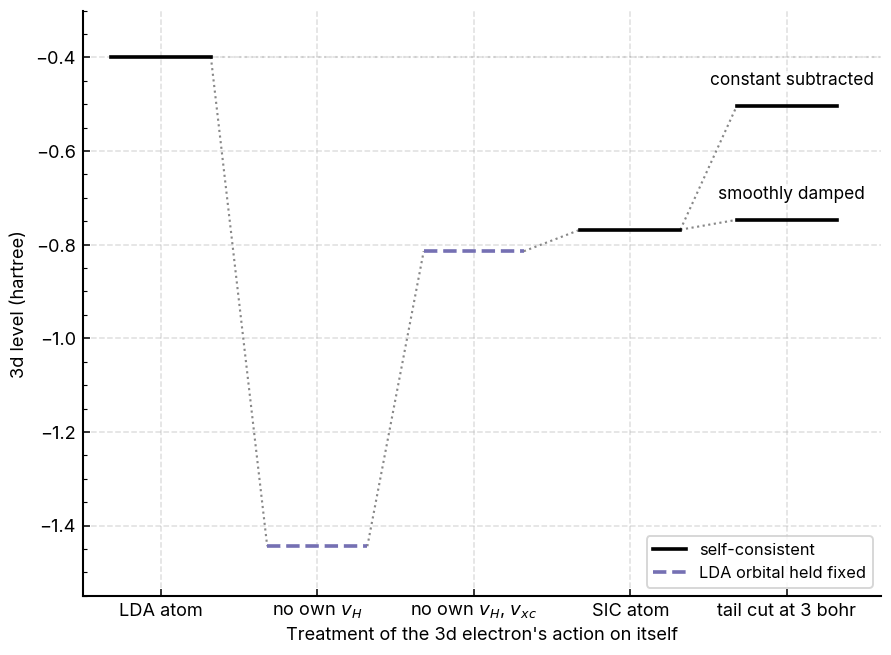

Follow one electron in the 3d shell of an isolated zinc atom. It should feel the nucleus and the other 29 electrons, but not itself. The usual approximate theory, the local density approximation (LDA), computes repulsion from the whole electron cloud, and our electron is part of that cloud. Its energy level starts at the far left, pushed up partly by its own charge.

Remove that self-repulsion, called $v_H$, while keeping the electron's orbital fixed. The level plunges to the first dashed bar. But LDA also contains an exchange-correlation potential, $v_{xc}$, which is attractive, and part of it comes from the electron's own density. Remove this too, and the level climbs to the second dashed bar. Divide the climb by the plunge: the ratio is about 0.6. So LDA had already cancelled some three fifths of the electron's repulsion of itself. The error was only the remainder.

Now release the orbitals. The 3d cloud shrinks slightly, the other clouds adjust too, and together they change the potential our electron feels. Its level settles a little higher, at the bar marked SIC, for self-interaction correction.

One step remains before the electron can enter a crystal calculation. Far from the atom the correction is an attraction that fades only as $1/r$, so it would reach neighbouring atoms. It must be cut off, here near 3 bohr (1 bohr is 0.053 nm). The last column, calculated with the inner core replaced by an effective potential, shows two ways. Smooth damping alters the correction mainly far out, where the electron is seldom found, and the level hardly moves. The other way adds a constant to the correction everywhere inside the cut, so that it reaches zero at the edge. A constant potential exerts no force, so the orbital keeps its shape almost perfectly. Yet the electron's energy rises by nearly the full constant, which you can read from the upper branch. Measured from the LDA level, less than a third of the lowering survives.